# Six metal islands in a ring, split over two masks

## Problem

Six circular metal islands of diameter $d$ = 30 nm have their centres at the corners of a regular hexagon. The distance from the centre of the hexagon to each corner is $R$ = 60 nm. The islands are numbered 1 to 6 around the ring.

The layout is to be split over two masks, A and B, under these conventions:

- Each island is printed whole, by exactly one mask.
- Two islands conflict if the edge-to-edge gap between them is smaller than the same-mask spacing rule $s$ = 50 nm.
- An assignment is legal if no two conflicting islands share a mask.
- The masks are labelled, so exchanging A and B gives a different assignment.

Find

1. the pairs of islands that conflict,
2. the number of legal assignments, and the smallest gap between islands on the same mask,
3. how the number of legal assignments depends on $s$ when the islands stay in place,
4. the number of legal assignments with a third mask, and the corresponding numbers for a ring of five features.

## Answer

A closed ring of $n\ge 3$ features, each conflicting with its two neighbours and with no other feature, has

$$P(n,k)=(k-1)^n+(-1)^n(k-1)$$

legal assignments to $k$ labelled masks, where $k$ is a positive integer. This number is zero for $k=1$, and for $k=2$ with $n$ odd; in every other case it is positive.

1. Each island conflicts with its two neighbours and with no other island.
2. There are $P(6,2)=2$ legal assignments, ABABAB and BABABA. The smallest same-mask gap is 73.9 nm.
3. The number is 64 for $s$ up to 30 nm, 2 for $s$ above that value and up to 73.9 nm, and 0 for larger $s$.
4. Three masks give 66 legal assignments for the six islands. A ring of five has none with two masks and 30 with three.

## Solution

### Step 1: from distances to conflicts

Two corners of the hexagon that lie $m$ steps apart along the ring subtend the angle $2\pi m/6$ at its centre. The chord between them has length $2R\sin(\pi m/6)$. Subtracting one island radius at each end gives the edge-to-edge gap

$$g_m=2R\sin\!\left(\frac{\pi m}{6}\right)-d,\qquad m=1,2,3.$$

With the given dimensions:

| Pair | Steps $m$ | Gap formula | Gap (nm) | Conflict at the given $s$? |
|---|---|---|---|---|
| neighbours | 1 | $R-d$ | 30 | yes |
| next neighbours | 2 | $\sqrt3\,R-d$ | 73.9 | no |
| opposite islands | 3 | $2R-d$ | 90 | no |

The six neighbouring pairs are therefore the complete set of conflicts. They form a closed ring with $n=6$.

### Step 2: counting the assignments of a ring

Let $m_i\in\{1,\dots,k\}$ now denote the mask of feature $i$. Define a $k\times k$ matrix $A$ whose entry $A_{ab}$ is 1 if $a\ne b$ and 0 if $a=b$. For a given assignment, the product

$$A_{m_1m_2}A_{m_2m_3}\cdots A_{m_{n-1}m_n}A_{m_nm_1}$$

is 1 if all neighbouring features have different masks, and 0 otherwise. Summing over all assignments counts the legal ones. The sum is also the definition of a trace:

$$P(n,k)=\sum_{m_1,\dots,m_n}A_{m_1m_2}\cdots A_{m_nm_1}=\operatorname{tr}A^n.$$

To evaluate the trace, write $A=J-I$, where every entry of $J$ is 1 and $I$ is the identity matrix.

- The vector with all components equal to 1 satisfies $Jv=kv$, so $Av=(k-1)v$.
- Any vector whose components sum to zero satisfies $Jv=0$, so $Av=-v$. These vectors form a space of dimension $k-1$.

Together these vectors span the whole space. Hence $A$ has the eigenvalue $k-1$ once and the eigenvalue $-1$ with multiplicity $k-1$. The trace of $A^n$ is the sum of the $n$th powers of the eigenvalues:

$$P(n,k)=(k-1)^n+(k-1)(-1)^n.$$

### Step 3: when the count vanishes

Factorising gives

$$P(n,k)=(k-1)\left[(k-1)^{n-1}+(-1)^n\right].$$

For $k=1$ the first factor is zero. For $k=2$ the expression becomes $1+(-1)^n$, which is 2 for even $n$ and 0 for odd $n$. For $k\ge3$ and $n\ge3$, the power in the bracket is at least $2^2=4$, so the bracket is at least 3 and the count is positive. This proves the statement about zeros.

### Step 4: the six islands on two masks

For $n=6$ and $k=2$,

$$P(6,2)=1^6+(-1)^6\cdot1=2.$$

The assignments can be written down directly. Once island 1 has a mask, each following island must take the other one. Island 6 is reached after five changes, an odd number, so it differs from island 1 and the ring closes legally. The two choices for island 1 give ABABAB and BABABA.

In both assignments, islands 1, 3 and 5 share one mask and islands 2, 4 and 6 share the other. Every same-mask pair consists of next neighbours, so every same-mask gap equals $g_2$ = 73.9 nm. It exceeds the rule by

$$g_2-s=\sqrt3\,R-d-s,$$

which is 23.9 nm.

### Step 5: changing the spacing rule

The gaps satisfy $g_1<g_2<g_3$, and a pair conflicts when its gap is below $s$. Three ranges follow for two masks:

| Range of $s$ | Conflicts | Legal assignments |
|---|---|---|
| $0<s\le g_1$ | none | 64 |
| $g_1<s\le g_2$ | neighbours | 2 |
| $s>g_2$ | neighbours, next neighbours and possibly opposite islands | 0 |

In the first range each of the six islands chooses freely between two masks, which gives $2^6$ assignments. In the second range the ring formula applies. In the third range islands 1, 2 and 3 conflict pairwise and form a ring of three, for which $P(3,2)=0$. Since these three islands already have no legal assignment, the full layout has none either.

The two-mask split thus remains possible as long as $s\le\sqrt3\,R-d$.

The gaps $g_1$ and $g_2$ are compared here with the spacing rule $s$ = 50 nm as the distance $R$ varies, with the diameter held at $d$ = 30 nm. Between $R$ = 46.2 nm and 80 nm the line for $s$ runs between the two curves, so that only the two alternating assignments are legal, and the given ring lies in this range. For smaller $R$ next neighbours conflict as well and no two-mask assignment is left, while for larger $R$ there are no conflicts.

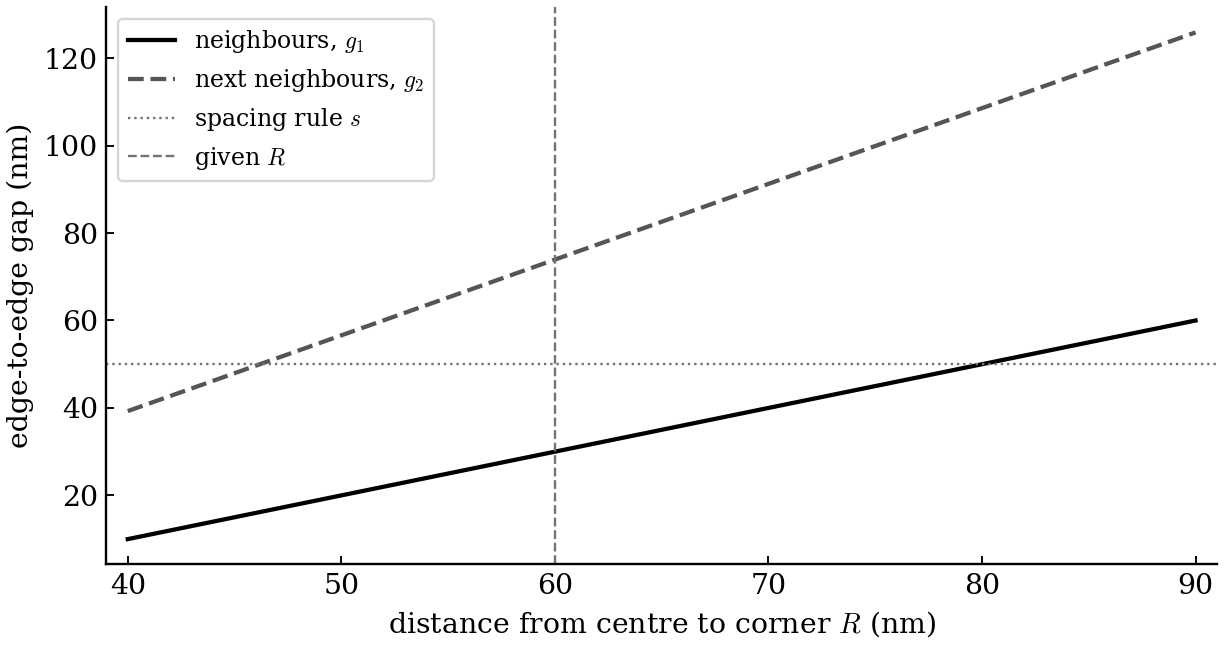

### Step 6: a third mask and an odd ring

At the given $s$, three masks yield

$$P(6,3)=2^6+2,$$

which is 66. Of these, 6 use exactly two masks: there are three ways to choose the pair of masks and two alternating assignments for each pair. A single mask allows none, so the remaining 60 use all three masks.

For a ring of five features with conflicts between neighbours alone, the two-mask count is

$$P(5,2)=1-1=0.$$

Alternation fails at the closing pair: feature 5 is reached after four changes and has the same mask as feature 1. With three masks the count is $P(5,3)=2^5-2$, or 30, so the third mask makes the odd ring decomposable.